## The stability of HfB₂ from a boron plateau

**Lecturer:** These data are made for the exercise and rounded like readings, so whatever we infer belongs to a model contact and not to the real materials. Five closed samples of silicon, doped with boron to a concentration $c_0$, are annealed under HfSi₂ at 1100 K. Then the dissolved concentration $c$ is read and the interface is checked for HfB₂.

| Sample | $c_0$ (cm⁻³) | $c$ (cm⁻³) | HfB₂ |
|---|---|---|---|
| 1 | 5.0 × 10¹⁶ | 5.2 × 10¹⁶ | absent |
| 2 | 1.0 × 10¹⁷ | 9.7 × 10¹⁶ | absent |
| 3 | 1.0 × 10¹⁸ | 1.7 × 10¹⁷ | present |
| 4 | 3.0 × 10¹⁸ | 1.4 × 10¹⁷ | present |
| 5 | 1.0 × 10¹⁹ | 1.6 × 10¹⁷ | present |

At the same temperature, hafnium-free silicon saturated with a boron-rich phase holds $c_{\rm sat}$ = 4.0 × 10¹⁹ cm⁻³ at a boron activity $a_{\rm sat}$ = 0.60. The Gibbs energy of formation of HfSi₂ is −210 kJ/mol, with standard deviation $\sigma_S$ = 6 kJ/mol. The natural logarithm of each concentration reading has standard deviation $s$ = 0.10, and that of $a_{\rm sat}$ has $s_a$ = 0.050. All errors are independent; $T$ and $c_0$ carry none. Find the Gibbs energy of formation of HfB₂.

**Student:** From concentrations? If the boride has the lower Gibbs energy of formation, it should form at any doping. Yet samples 1 and 2 have none.

**Lecturer:** You have left out the cost of taking boron from solution. For a metal M and dopant D, consider

$$\mathrm{MSi}_x+y\,\mathrm D\rightarrow \mathrm{MD}_y+x\,\mathrm{Si},$$

with $x=y=2$ here. Assume fixed temperature and pressure, both compounds pure and stoichiometric, no other metal-bearing phase, and silicon at unit activity. Formation energies $G_f$ are per mole of formula units and refer to the pure solid elements at $T$, as does the dopant activity $a$. The chemical potentials are then $\mu_{\rm Si}=0$ and $\mu_{\rm D}=RT\ln a$. With $\xi$ the extent of reaction in moles,

$$\frac{dG}{d\xi}=\Delta-yRT\ln a,\qquad \Delta=G_f(\mathrm{MD}_y)-G_f(\mathrm{MSi}_x).$$

The second term grows without bound as $a\to0$, so a negative $\Delta$ is not enough. The compound forms when the derivative is negative, that is, when $a$ exceeds

$$a^*=\exp\!\left(\frac{\Delta}{yRT}\right).\tag{1}$$

**Student:** That is a threshold in activity. The table shows a ceiling in concentration.

**Lecturer:** Add Henry's law as a premise: $a=c/c_H$, with $c_H$ constant up to saturation. Then $c_H=c_{\rm sat}/a_{\rm sat}$, and the threshold lies at

$$c^*=c_Ha^*=c_{\rm sat}\,\frac{a^*}{a_{\rm sat}}.\tag{2}$$

Take the boron as uniform in a fixed silicon volume $V$, with silicide in excess. Then $c=c_0-yN_A\xi/V$, where $N_A$ is Avogadro's constant. As the reaction advances, $c$ falls and $dG/d\xi$ rises. For $c_0\le c^*$ the minimum of $G$ is at $\xi=0$, and the doping is unchanged. For $c_0>c^*$ the minimum is at $c=c^*$, whatever $c_0$ was. This requires $a^*<a_{\rm sat}$; otherwise the boron-rich phase limits the activity first.

**Student:** Samples 3 to 5 don't agree with each other, though. And the reaction might have stalled.

**Lecturer:** Least squares in $\ln c$ gives the geometric mean of those $N=3$ readings, $c^*$ = 1.56 × 10¹⁷ cm⁻³. The scatter about it is

$$\chi^2=\sum_{i=3}^{5}\frac{[\ln(c_i/c^*)]^2}{s^2},$$

which comes to 2.0, against an expectation of $N-1=2$. The readings are thus consistent with one plateau while $c_0$ changes by a factor of 10. Samples 1 and 2 match their $c_0$ within one standard deviation. Equilibrium remains a premise: a reaction stalled on its way down would leave $c>c^*$, and the $\Delta$ we infer would be an upper bound.

Now invert (2) and (1):

$$a^*=a_{\rm sat}\frac{c^*}{c_{\rm sat}},\qquad \Delta=yRT\,(\ln a_{\rm sat}+\ln c^*-\ln c_{\rm sat}).\tag{3}$$

We get $c_H$ = 6.7 × 10¹⁹ cm⁻³ and $a^*$ = 0.0023, below $a_{\rm sat}$ as required. With $yRT$ = 18.3 kJ/mol, this gives $\Delta$ = -110.8 kJ/mol. Adding the silicide's value gives $G_f(\mathrm{HfB_2})$ = -320.8 kJ/mol.

**Student:** Four figures, from readings with two? I don't believe them.

**Lecturer:** Then propagate the errors. Let $\epsilon_*$, $\epsilon_s$ and $\epsilon_a$ be the errors of $\ln c^*$, $\ln c_{\rm sat}$ and $\ln a_{\rm sat}$, with variances $s^2/N$, $s^2$ and $s_a^2$. Equation (3) is linear in the logarithms, so

$$\delta\Delta=yRT\,(\epsilon_*-\epsilon_s+\epsilon_a),\qquad \sigma_\Delta=yRT\sqrt{\frac{s^2}{N}+s^2+s_a^2}.\tag{4}$$

The square root is the standard deviation of $\ln a^*$, 0.126, and $\sigma_\Delta$ = 2.3 kJ/mol. The boride's formation energy also inherits the silicide's error, so its standard deviation is $\sqrt{\sigma_\Delta^2+\sigma_S^2}$ = 6.4 kJ/mol. The concentrations fix the difference $\Delta$; shifting both formation energies equally would change none of them.

**Student:** Suppose my instrument reads every concentration too high by the same factor. Averaging won't remove that.

**Lecturer:** It multiplies $c^*$ and $c_H$, but it cancels in $c^*/c_{\rm sat}$. Neither $a^*$ nor $\Delta$ moves.

**Student:** Then I'll shrink the rest by annealing many more plateau samples.

**Lecturer:** As $N\to\infty$, equation (4) falls no further than 2.05 kJ/mol, because the errors of $c_{\rm sat}$ and $a_{\rm sat}$ do not fall with $N$. The single reading of $c_{\rm sat}$ alone supplies 63% of the present variance. Take two more saturation readings instead. The middle term becomes $s^2/3$ and $\sigma_\Delta$ drops to 1.75 kJ/mol, which beats any number of additional plateau samples.

**Student:** Something is still wrong. I can predict the plateau back from $\ln c^*=\ln c_H+\Delta/(yRT)$. Adding the two errors in quadrature gives 0.168, worse than a single reading of that plateau.

**Lecturer:** Those two errors are correlated. The error of $\ln c_H$ is $\epsilon_s-\epsilon_a$, which enters (4) with the opposite sign. Writing $v=s^2+s_a^2$ for its variance,

$$\operatorname{cov}\!\left(\ln c_H,\frac{\Delta}{yRT}\right)=-v,$$

and the correlation coefficient is −0.89. Therefore

$$\operatorname{var}(\ln c^*)=v+\left(\frac{s^2}{N}+v\right)-2v=\frac{s^2}{N}.$$

The standard deviation is 0.058, that of the mean we started from.

**Student:** All of this rests on Henry's law. If boron is an ionised acceptor, each dissolved atom brings a hole, and the hole has a chemical potential too.

**Lecturer:** That defines a second model. Assume complete ionisation, dilute acceptors, Boltzmann statistics for the carriers and neutral silicon. The chemical potentials of acceptor and hole add, so $a=Kcp$, with $K$ a constant and $p$ the hole concentration. For electron concentration $n$ and intrinsic concentration $n_i$, the conditions $p=c+n$ and $pn=n_i^2$ give

$$p=\frac c2+\sqrt{\frac{c^2}{4}+n_i^2}.$$

Henry's law is the limit $c\ll n_i$, where $p\to n_i$. Equation (1) is unchanged, but now $a^*/a_{\rm sat}=c^*p^*/(c_{\rm sat}p_{\rm sat})$, where $p^*$ and $p_{\rm sat}$ belong to $c^*$ and $c_{\rm sat}$. The inferred $\Delta$ shifts by

$$yRT\ln\frac{p^*}{p_{\rm sat}}.$$

For an assumed $n_i$ = 2 × 10¹⁸ cm⁻³, this model's shift is −54 kJ/mol, or 24 times $\sigma_\Delta$ in magnitude.

**Student:** So the small $\chi^2$ never tested Henry's law.

**Lecturer:** It did not. Each model has two adjustable parameters, $\Delta$ and either $c_H$ or $K$, and each reproduces $c^*$ and $c_{\rm sat}$. Our result, $\Delta$ = -110.8 ± 2.3 kJ/mol, is conditional on Henry's law holding up to saturation.

To separate the models, equilibrate hafnium-free silicon with a boron source held at activity 0.0023, the threshold inferred from (3). The Henry model predicts 1.6 × 10¹⁷ cm⁻³. In the ionised model that activity fixes $cp=q$, with $q=c^*p_{\rm sat}$. Substituting $p=q/c$ into $p(p-c)=n_i^2$ gives

$$c=\frac{q}{\sqrt{q+n_i^2}},$$

or 2.0 × 10¹⁸ cm⁻³. The logarithms of the two predictions differ by 2.5, more than ten times the standard deviation of one reading.

The dissolved concentration $c$ is plotted against the boron activity for both models at 1100 K, with $n_i$ = 2 × 10¹⁸ cm⁻³ in the ionised one; the two curves end at the same saturation point. They reach the plateau value $c^*$ at different activities, 0.0023 for the Henry model and 1.2 × 10⁻⁴ for the ionised model, which is why the same readings give two values of $\Delta$. The gap between the curves along the vertical line is what the proposed experiment would use to tell them apart.

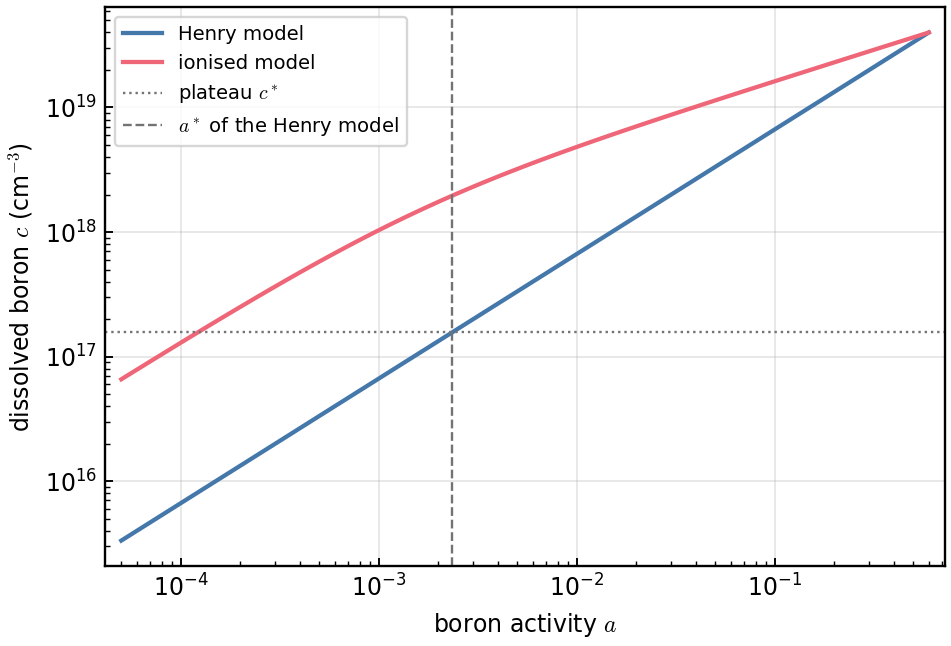

